Row disturbance under probabilistic refresh: the correction from periodic refresh

Statement

An aggressor row of a DRAM is activated repeatedly and disturbs one victim row. The model has three premises.

(a) The state of the victim is a disturbance count that starts at zero. The victim fails at the activation that brings the count to a fixed integer threshold N.

(b) Each activation, independently of all others, is accompanied by a refresh of this victim with probability p, where 0 < p < 1. Such an activation leaves the count at zero. Any other activation raises it by one.

(c) The victim receives no other refresh.

Write q = 1 − p, and let a = q^N be the probability that N given activations all go unrefreshed. The lifetime, defined as the mean number of activations up to and including the failing one, is

E₀ = (q^(−N) − 1)/p.   (1)

Now drop premise (c). Let a periodic refresh reset the count after every window of W activations, the first window opening at the start. A failure at the last activation of a window is counted before the reset. For W < N the count cannot reach the threshold, and the victim does not fail. For W ≥ N define

P₁ = a[1 + (W − N)p],   E₁ = W/P₁.   (2)

Provided P₁ < 1, the lifetime E with periodic refresh obeys

1 − P₁ ≤ E/E₁ ≤ 1/(1 − P₁).   (3)

Thus E₁ gives the lifetime when P₁ ≪ 1. Its ratio to the lifetime without periodic refresh is

E₁/E₀ = 1/[(1 − a)(1 − x)],   x = (N − 1/p)/W.   (4)

Take Np > 1, so that 0 < x < 1. For P₁ ≪ x ≪ 1 the first correction to (1) is then E ≈ E₀(1 + x). If the lifetime is held fixed instead, the required refresh probability changes, to first order in 1/W, by

Δp = −(1/W) q(Np − 1)/(Np − 1 + p).   (5)

For p ≪ 1 and p ≪ Np − 1 this reduces to −1/W: to this order, one periodic refresh per W activations is worth an added refresh probability of 1/W.

Proof of (1), and where premise (c) enters

Under premises (a) to (c), let f(n) be the probability that the victim fails at activation n, and S(n) the probability that it survives the first n activations, with S(0) = 1.

Failure is impossible for n < N. Failure at n = N requires the first N activations to go unrefreshed. Failure at n > N is the joint occurrence of three events: the victim survives the first n − N − 1 activations, activation n − N is refreshed, and the next N are not. These events concern disjoint sets of activations, so by (b) their probabilities multiply:

f(N) = a,   f(n) = pa S(n − N − 1) for n > N.   (6)

A surviving victim has had at least one refresh in each of k disjoint blocks of N activations, so S(kN) ≤ (1 − a)^k. Hence the f(n) sum to 1 and the mean is finite. By the tail-sum formula for a mean, E₀ = S(0) + S(1) + S(2) + …. Summing (6) over all n therefore gives

1 = a + pa E₀,   (7)

and solving for E₀ gives (1).

Premise (c) enters in the second part of (6), which is used for every n > N. That formula lets a failing run lie anywhere in the sequence, and it requires every run after the initial one to be opened by a random refresh, of probability p. Periodic refresh changes both points. A run that straddles a window boundary is cut, and a run that starts at a boundary needs no random refresh to open it.

Proof of (2) to (4)

Within one window no periodic refresh intervenes, so (6) holds for n ≤ W with n counted from the start of the window. The probability P of failure in a window that the victim enters intact is the sum of f(n) from N to W:

P = a{1 + p[S(0) + … + S(W − N − 1)]}.   (8)

The inner sum has W − N terms and is empty for W = N.

Each window starts from count zero and uses fresh random decisions. The probability of surviving k whole windows and j further activations, with 0 ≤ j < W, is therefore (1 − P)^k S(j). In the tail-sum formula the geometric series over k gives 1/P, so

E = [S(0) + … + S(W − 1)]/P.   (9)

Since S(j) ≤ 1, equation (8) gives P ≤ P₁. Since S does not increase, S(j) ≥ S(W) = 1 − P ≥ 1 − P₁ for all j ≤ W. Putting this lower bound back into (8) gives P ≥ P₁(1 − P₁). The numerator of (9) thus lies between W(1 − P₁) and W, and the denominator between P₁(1 − P₁) and P₁. The extreme quotients are the two sides of (3).

To obtain (4), write P₁ = Wpa(1 − x) and E₀ = (1 − a)/(pa), and divide W/P₁ by E₀. Because a ≤ P₁, the factor 1 − a departs from 1 by no more than P₁. The other factor expands as

1/(1 − x) = 1 + x + x²/(1 − x).   (10)

The term x is the first correction, and it supplies the fraction 1 − x of the whole increase x/(1 − x).

The two parts of x correspond to the two changes in (6). With S set to 1, a stretch of W activations far from the start carries a failure probability Wpa under premise (c). A window boundary removes the contribution pa from each of the first N positions and adds a for the run that starts at the boundary. The net loss is a(Np − 1), which is the fraction x of Wpa.

Proof of (5)

Under premise (c), a prescribed lifetime L requires, by (1), −N ln q = ln(1 + pL). The inequalities p ≤ −ln q ≤ p/q then give

q ln(1 + pL) ≤ Np ≤ ln(1 + pL).

For small p the required probability is therefore p ≈ ln(1 + pL)/N, which scales as 1/N up to a logarithm.

With periodic refresh, put ε = 1/W. Equation (2) becomes

ln E₁ = −N ln(1 − p) − ln[p + ε(1 − Np)].   (11)

At ε = 0 this expression gives E₁ = E₀/(1 − a), which for a ≪ 1 is the lifetime without periodic refresh. Its partial derivatives there are N − 1/p with respect to ε and N/q − 1/p with respect to p. Holding ln E₁ fixed to first order requires

(N − 1/p)ε + (N/q − 1/p)Δp = 0,

which rearranges to (5).

Size of the correction

Take a model row with an assumed threshold N = 139000 and a refresh probability p = 0.0002. Assume also one activation every 50 ns without pause, a refresh period of 64 ms, and refreshes that take no time. A window then holds W = 1.28 × 10⁶ activations. The values below belong to this model.

Here Np = 27.8 and a = 8.42 × 10⁻¹³. Equation (1) gives E₀ = 5.94 × 10¹⁵ activations, or 9.41 years of 365.25 days.

With periodic refresh, (2) gives P₁ = 1.93 × 10⁻¹⁰ and E₁ = 6.63 × 10¹⁵ activations, or 10.5 years. By (3), E differs from E₁ by a fraction of at most 1.93 × 10⁻¹⁰.

The first correction is x = 10.5 percent. It consists of N/W = 10.9 percent from the cut runs, less 1/(pW) = 0.39 percent from the runs that start at a boundary. The remainder in (10) adds 1.22 percent, for a total increase in lifetime of 11.7 percent.

Shorter periods raise x and lower P₁, so (3) tightens while the first-order form 1 + x falls further below (4):

Period (ms) | W | 1 + x | E₁/E₀
64 | 1.28 × 10⁶ | 1.10 | 1.12
32 | 6.40 × 10⁵ | 1.21 | 1.26
16 | 3.20 × 10⁵ | 1.42 | 1.72
8 | 1.60 × 10⁵ | 1.84 | 6.15

For a period below 6.95 ms, W < N and the model row does not fail.

The full ratio E₁/E₀ of (4) is compared with its first-order form 1 + x as the refresh period varies, with N = 139000, p = 0.0002 and one activation every 50 ns held fixed. At long periods the two curves merge and approach 1, the value without periodic refresh. As the period shortens toward 6.95 ms, where W = N, the full ratio rises steeply while 1 + x stays below 2.

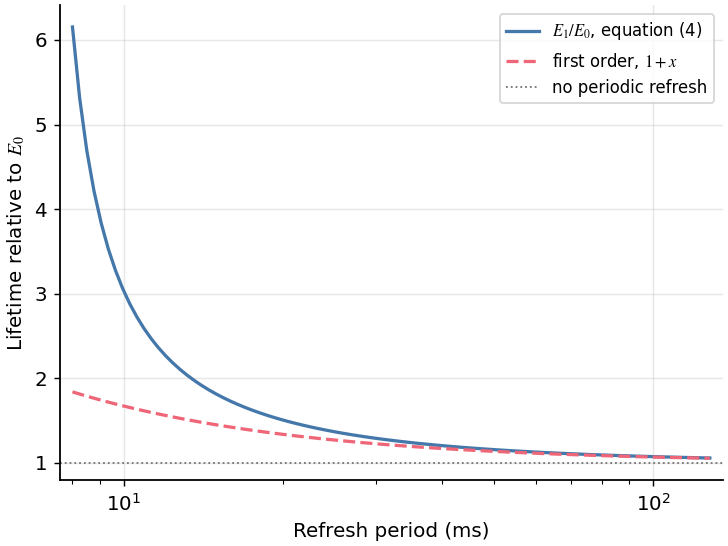

At the period of 64 ms, equation (5) gives Δp = −7.81 × 10⁻⁷. Solving (11) numerically for the probability at which E₁ equals the former lifetime E₀ gives Δp = −8.25 × 10⁻⁷, a reduction of p by 0.41 percent. The relative change in p is much smaller than that in the lifetime because the logarithmic slope of E₁ with respect to p at ε = 0 is Np/q − 1 = 26.8. For this row, dropping premise (c) lengthens the lifetime by more than a tenth and lowers the refresh probability needed for a fixed lifetime by less than one percent.